\section*{Spin--charge separation and thermodynamic ratios}

\textbf{Lecturer.} Take one conducting chain of length $L\to\infty$ in zero magnetic field, with right- and left-moving electrons at the Fermi points $\pm k_F$. The premises are these: temperatures are low enough for a linear spectrum with Fermi velocity $v_F$; interactions are short-ranged, repulsive and invariant under spin rotation and reflection; the filling is incommensurate, so umklapp terms oscillate and drop out; and both kinds of excitation are gapless.

For spin $s=\uparrow,\downarrow$ I use two fields $\phi_s,\theta_s$ with
\begin{equation}
\delta\rho_s=-\frac{\partial_x\phi_s}{\pi},\qquad
[\phi_s(x),\partial_{x'}\theta_{s'}(x')]=i\pi\,\delta_{ss'}\delta(x-x').
\end{equation}
Here $\delta\rho_s$ is the smooth deviation of the density from its mean. The electron operators are $\psi_{Rs}\propto e^{i(\theta_s-\phi_s)}$ and $\psi_{Ls}\propto e^{i(\theta_s+\phi_s)}$, apart from the phases $e^{\pm ik_Fx}$. A uniform slope $\partial_x\theta_s=\delta$ therefore shifts all occupied momenta of spin $s$ by $\delta$.

\textbf{Student.} An interaction couples up-spin density to down-spin density. Why should anything separate?

\textbf{Lecturer.} Write the general quadratic Hamiltonian. Reflection leaves $\partial_x\phi_s$ even and makes $\partial_x\theta_s$ odd, so their products are absent:
\begin{equation}
H=\frac{\hbar}{2\pi}\int dx\sum_{ss'}\left[N_{ss'}\,\partial_x\theta_s\partial_x\theta_{s'}+M_{ss'}\,\partial_x\phi_s\partial_x\phi_{s'}\right].
\end{equation}
Exchange of the two spins is a symmetry, so each matrix has the form
\begin{equation}
\left(\begin{array}{cc}A&B\\B&A\end{array}\right),
\end{equation}
with eigenvectors $(1,\pm1)/\sqrt2$ and eigenvalues $A\pm B$. Define
\begin{equation}
\phi_\rho=\frac{\phi_\uparrow+\phi_\downarrow}{\sqrt2},\qquad
\phi_\sigma=\frac{\phi_\uparrow-\phi_\downarrow}{\sqrt2},
\end{equation}
and likewise for $\theta$. This rotation is orthogonal, so it preserves the commutators. Call the eigenvalues of $N$ $u_\nu K_\nu$ and those of $M$ $u_\nu/K_\nu$, with $\nu=\rho,\sigma$; both are positive for a stable system. Then $H=H_\rho+H_\sigma$, where
\begin{equation}
H_\nu=\frac{\hbar}{2\pi}\int dx\left[u_\nu K_\nu(\partial_x\theta_\nu)^2+\frac{u_\nu}{K_\nu}(\partial_x\phi_\nu)^2\right].
\label{H}
\end{equation}
Without interactions $u_\nu=v_F$ and $K_\nu=1$.

\textbf{Student.} You kept the smooth densities. Two electrons of opposite spin can also backscatter off each other.

\textbf{Lecturer.} That process gives $\cos(2\phi_\uparrow-2\phi_\downarrow)=\cos(\sqrt8\,\phi_\sigma)$. It contains the spin field alone, so the separation survives. With repulsion and spin-rotation symmetry its amplitude flows to zero at low temperature; for weak coupling we shall solve that flow below. The ratios we derive are limits $T\to0$, where equation (\ref{H}) holds with its low-temperature parameters.

\subsection*{Heat capacity}

\textbf{Student.} Then find the heat capacity. Does it depend on $K_\nu$?

\textbf{Lecturer.} Drop the index $\nu$ for a moment. The momentum conjugate to $\phi$ is $\Pi=\hbar\,\partial_x\theta/\pi$, so
\begin{equation}
H_\nu=\int dx\left[\frac{\pi uK}{2\hbar}\Pi^2+\frac{\hbar u}{2\pi K}(\partial_x\phi)^2\right].
\end{equation}
Each Fourier mode $q$ is an oscillator with inverse mass $\pi uK/\hbar$ and spring constant $\hbar uq^2/(\pi K)$. Their product is the squared frequency:
\begin{equation}
\omega_q^2=\frac{\pi uK}{\hbar}\,\frac{\hbar uq^2}{\pi K}=u^2q^2 .
\end{equation}
The parameter $K$ cancels. The thermal energy per length, with $q$ of both signs, is
\begin{equation}
\frac{E}{L}=\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac{\hbar u|q|}{e^{\hbar u|q|/k_BT}-1}
=\frac{(k_BT)^2}{\pi\hbar u}\int_0^\infty\frac{x\,dx}{e^x-1}
=\frac{\pi(k_BT)^2}{6\hbar u},
\end{equation}
since the last integral is $\pi^2/6$. Differentiate with respect to $T$ and add the two sectors:
\begin{equation}
\frac{C}{L}=\frac{\pi k_B^2T}{3\hbar}\left(\frac1{u_\rho}+\frac1{u_\sigma}\right).
\label{C}
\end{equation}

\textbf{Student.} Electrons are fermions, and you counted bosons. Show me that the free limit agrees.

\textbf{Lecturer.} Free electrons have $2/(\pi\hbar v_F)$ states per energy and length, counting two spins and two Fermi points. Their heat capacity is
\begin{equation}
\frac{C_0}{L}=\frac{2k_B^2T}{\pi\hbar v_F}\int_{-\infty}^{\infty}\frac{x^2\,dx}{4\cosh^2(x/2)}
=\frac{2\pi k_B^2T}{3\hbar v_F},
\end{equation}
because the integral is $\pi^2/3$. Equation (\ref{C}) gives the same value at $u_\rho=u_\sigma=v_F$. With $\gamma=C/(LT)$, and index 0 for free electrons of the same density,
\begin{equation}
\frac{\gamma}{\gamma_0}=\frac{v_F}{2}\left(\frac1{u_\rho}+\frac1{u_\sigma}\right).
\label{gamma}
\end{equation}

\subsection*{Compressibility and spin susceptibility}

\textbf{Student.} If $K_\rho$ is invisible in the heat capacity, where does it enter?

\textbf{Lecturer.} In the static response. The total density deviation is $\delta\rho=\delta\rho_\uparrow+\delta\rho_\downarrow=-\sqrt2\,\partial_x\phi_\rho/\pi$. Substitute $(\partial_x\phi_\rho)^2=\pi^2\delta\rho^2/2$ in equation (\ref{H}) and add a chemical-potential shift $\delta\mu$. The energy per length is
\begin{equation}
e=\frac{\pi\hbar u_\rho}{4K_\rho}\,\delta\rho^2-\delta\mu\,\delta\rho .
\label{e}
\end{equation}
Its minimum gives
\begin{equation}
\frac{\partial\rho}{\partial\mu}=\frac{2K_\rho}{\pi\hbar u_\rho}.
\end{equation}
With $\kappa=\rho^{-2}\,\partial\rho/\partial\mu$ and $\rho$ held at the same value,
\begin{equation}
\frac{\kappa}{\kappa_0}=\frac{v_FK_\rho}{u_\rho}.
\label{kappa}
\end{equation}

\textbf{Student.} You minimised an energy. At finite temperature you should minimise a free energy.

\textbf{Lecturer.} The Hamiltonian is quadratic, so a uniform $\delta\mu$ shifts the centre of the field and leaves the oscillator frequencies unchanged. The thermal part of the free energy does not depend on the shift, and the minimum stays where it was.

For the spin response put $m=\rho_\uparrow-\rho_\downarrow=-\sqrt2\,\partial_x\phi_\sigma/\pi$. A field $B$ adds $-(g\mu_BB/2)\,m$ per length, with $g$ the electron $g$ factor and the sign of $B$ chosen to favour up spins. The same algebra gives $m=2K_\sigma(g\mu_BB/2)/(\pi\hbar u_\sigma)$. The magnetisation per length is $(g\mu_B/2)\,m$, so
\begin{equation}
\frac{\chi}{\chi_0}=\frac{v_FK_\sigma}{u_\sigma}.
\label{chi}
\end{equation}

\textbf{Student.} That leaves an unknown $K_\sigma$. I want a reason before I set it to 1.

\textbf{Lecturer.} Spin rotation provides it. Compare the spin densities at wave number $2k_F$. Along $z$ they contain
\begin{equation}
\psi_{R\uparrow}^\dagger\psi_{L\uparrow}\propto e^{i\sqrt2(\phi_\rho+\phi_\sigma)},
\end{equation}
and along $x$ they contain
\begin{equation}
\psi_{R\uparrow}^\dagger\psi_{L\downarrow}\propto e^{i\sqrt2(\phi_\rho-\theta_\sigma)}.
\end{equation}
The charge factor is common, so the spin factors must decay with the same power of distance. An oscillator ground state has $\langle|\phi_q|^2\rangle=\pi K/(2|q|)$. With a short-distance cutoff $\alpha$,
\begin{equation}
\langle[\phi(x)-\phi(0)]^2\rangle=K\int_0^\infty dq\,\frac{1-\cos qx}{q}\,e^{-\alpha q}
=\frac K2\ln\left(1+\frac{x^2}{\alpha^2}\right).
\end{equation}
For a Gaussian variable $X$ of zero mean, $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$. At $x\gg\alpha$ the correlation of $e^{i\sqrt2\phi_\sigma}$ thus decays as $x^{-K_\sigma}$. Exchanging $\phi$ with $\theta$ and $K$ with $1/K$ leaves equation (\ref{H}) and the commutator unchanged, so the correlation of $e^{i\sqrt2\theta_\sigma}$ decays as $x^{-1/K_\sigma}$. Equal powers require $K_\sigma=1/K_\sigma$, and $K_\sigma$ is positive. Hence
\begin{equation}
K_\sigma=1,\qquad \frac{\chi}{\chi_0}=\frac{v_F}{u_\sigma}.
\end{equation}

\subsection*{Wilson ratio}

\textbf{Student.} So I can divide and remove $v_F$?

\textbf{Lecturer.} Yes. Define the Wilson ratio so that free electrons have the value 1:
\begin{equation}
R_W=\frac{\chi/\chi_0}{\gamma/\gamma_0}
=\frac{v_F/u_\sigma}{(v_F/2)(1/u_\rho+1/u_\sigma)}
=\frac{2u_\rho}{u_\rho+u_\sigma}.
\label{RW}
\end{equation}
It lies between 0 and 2, and it exceeds 1 when charge moves faster than spin.

\textbf{Student.} Then $K_\rho$ has vanished again. Can the three ratios recover it?

\textbf{Lecturer.} They can. Equation (\ref{gamma}) gives $v_F/u_\rho=2\gamma/\gamma_0-\chi/\chi_0$. Insert this in equation (\ref{kappa}):
\begin{equation}
K_\rho=\frac{\kappa/\kappa_0}{2\gamma/\gamma_0-\chi/\chi_0}.
\label{K}
\end{equation}

\subsection*{Weak Hubbard repulsion}

\textbf{Student.} So far $u_\rho$, $u_\sigma$ and $K_\rho$ are free parameters. Compute them from a microscopic model.

\textbf{Lecturer.} Take a Hubbard chain with site spacing $a$ and repulsion $U\sum_jn_{j\uparrow}n_{j\downarrow}$, where $U>0$. I work to first order in
\begin{equation}
y=\frac{Ua}{\pi\hbar v_F}.
\end{equation}
In a state of filled Fermi seas the two spins are uncorrelated and $\langle n_{js}\rangle=a\rho_s$. The first-order energy per length is
\begin{equation}
e_1=Ua\,\rho_\uparrow\rho_\downarrow=\frac{Ua}{4}(\rho^2-m^2).
\label{e1}
\end{equation}

First, change the density. Equation (\ref{e}) makes the second derivative of the energy $\pi\hbar u_\rho/(2K_\rho)$. The free part is $\pi\hbar v_F/2$, and $e_1$ adds $Ua/2$. Therefore
\begin{equation}
\frac{u_\rho}{K_\rho}=v_F\left(1+\frac{Ua}{\pi\hbar v_F}\right).
\end{equation}

Second, shift both Fermi seas by the same small momentum. This costs the $(\partial_x\theta_\rho)^2$ energy in equation (\ref{H}). The densities do not change, so neither does $e_1$, and
\begin{equation}
u_\rho K_\rho=v_F .
\end{equation}
The product and the quotient of these two results give, to first order,
\begin{equation}
u_\rho=v_F\left(1+\frac y2\right),\qquad K_\rho=1-\frac y2,\qquad \frac{\kappa}{\kappa_0}=1-y .
\end{equation}

\textbf{Student.} I can do the spin sector the same way. Shifting the two seas oppositely gives $u_\sigma K_\sigma=v_F$, and the term $-m^2$ gives $u_\sigma/K_\sigma=v_F(1-y)$. So $K_\sigma=1+y/2$, which contradicts your $K_\sigma=1$, and $\chi/\chi_0=1+y$.

\textbf{Lecturer.} Your algebra gives the starting values, before the backscattering cosine has acted. Spin rotation ties the amplitude of that cosine to $K_\sigma-1$. As short-wavelength modes are eliminated, with $l$ the logarithm of the length scale, the Kosterlitz--Thouless flow on this symmetric line is, to leading order,
\begin{equation}
K_\sigma(l)=1+\frac{y(l)}2,\qquad \frac{dy(l)}{dl}=-y(l)^2,\qquad y(l)=\frac{y}{1+yl}.
\end{equation}
At temperature $T$ the flow stops at an $l$ that grows as $\ln(1/T)$. For $y>0$ the limit $T\to0$ gives $y(l)\to0$ and $K_\sigma\to1$. If you expand in $y$ at fixed $l$ instead, you get $y(l)=y$ to first order, and with it your $1+y$. The two limits do not commute.

Every curve in the figure falls towards $K_\sigma=1$, and a stronger repulsion starts higher and falls faster at first. Plotted is this leading-order flow $K_\sigma(l)$ for three values of $U$, with an assumed site spacing $a=$ 0.5 nm and an assumed Fermi velocity $v_F=$ 100 km/s held fixed. The approach is slow, so that all three curves are still visibly above 1 at the right edge.

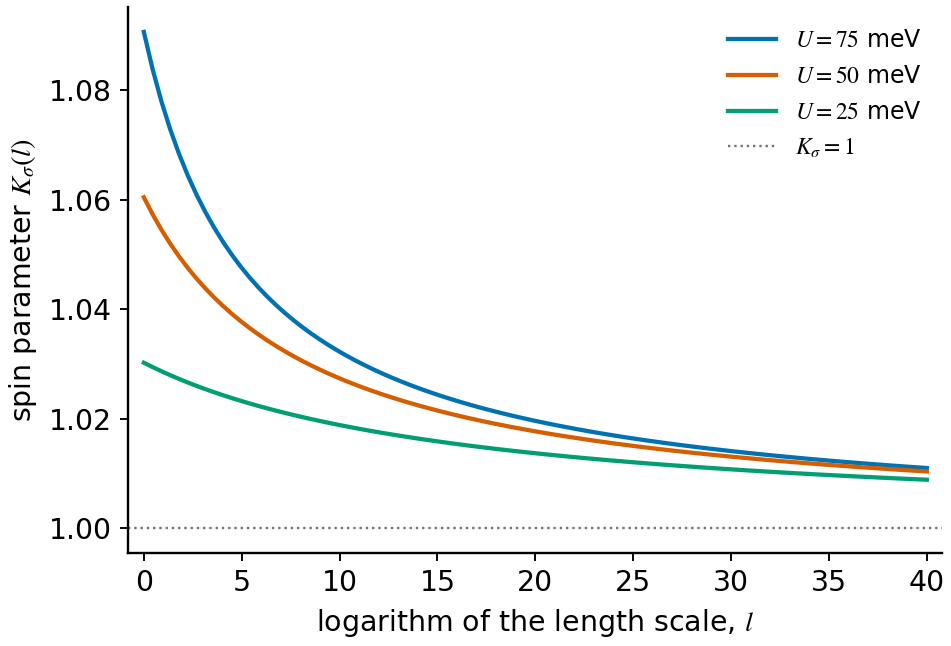

\textbf{Student.} Then I distrust $u_\sigma$ too. My starting values give $u_\sigma=v_F(1-y/2)$. Why should the flow leave that alone?

\textbf{Lecturer.} Test it with the heat capacity. Hold $N_\uparrow=N_\downarrow$ fixed. By the theorem of small increments, the first-order change of the free energy is the average of the perturbation in the free thermal state. The spins are independent in that state and each site has $\langle n_{js}\rangle=a\rho/2$, so
\begin{equation}
\frac{F_1}{L}=\frac{Ua\rho^2}{4}.
\end{equation}
This does not depend on $T$, so $\gamma=\gamma_0$ to first order.

\textbf{Student.} You just told me that such an expansion fails for $\chi$ as $T\to0$.

\textbf{Lecturer.} The flowing term is a product of a right-moving and a left-moving spin current. In zero field each current averages to zero and the two are independent, so the term changes the free energy from second order in $y(l)$ on, and $y(l)\le y$. A magnetic field gives both currents an average; that is why $\chi$ responds at first order. The first-order result for $\gamma$ therefore holds as $T\to0$, and equation (\ref{gamma}) requires $1/u_\rho+1/u_\sigma=2/v_F$ to this order. With the known $u_\rho$,
\begin{equation}
u_\sigma=v_F\left(1-\frac y2\right),\qquad \frac{\chi}{\chi_0}=1+\frac y2,\qquad R_W=1+\frac y2 .
\label{final}
\end{equation}
This confirms your $u_\sigma$ and replaces your $\chi$.

\subsection*{A model of purple bronze}

\textbf{Student.} Put numbers in for the purple bronze Li$_{0.9}$Mo$_6$O$_{17}$.

\textbf{Lecturer.} I model it as independent Hubbard chains at incommensurate filling. The parameters are assumed: site spacing $a=$ 0.5 nm, Fermi velocity $v_F=$ 100 km/s and repulsion $U=$ 50 meV. The results belong to this model. The coupling is
\begin{equation}
y=\frac{Ua}{\pi\hbar v_F}=0.121.
\end{equation}
The first-order velocities are $u_\rho=$ 106 km/s for charge and $u_\sigma=$ 94.0 km/s for spin, with $K_\rho=$ 0.940. The heat-capacity coefficient keeps its free value. Multiplied by $aN_A$, it is 11.4 mJ/(mol K$^2$) per mole of sites.

\textbf{Student.} And the ratios as $T\to0$?

\textbf{Lecturer.} To first order in $y$,
\begin{equation}
\frac{\gamma}{\gamma_0}=1,\qquad
\frac{\kappa}{\kappa_0}=0.879,\qquad
\frac{\chi}{\chi_0}=1.06,\qquad
R_W=1.06.
\end{equation}
The repulsion makes the model chain harder to compress and easier to magnetise, while its heat capacity is unchanged at this order.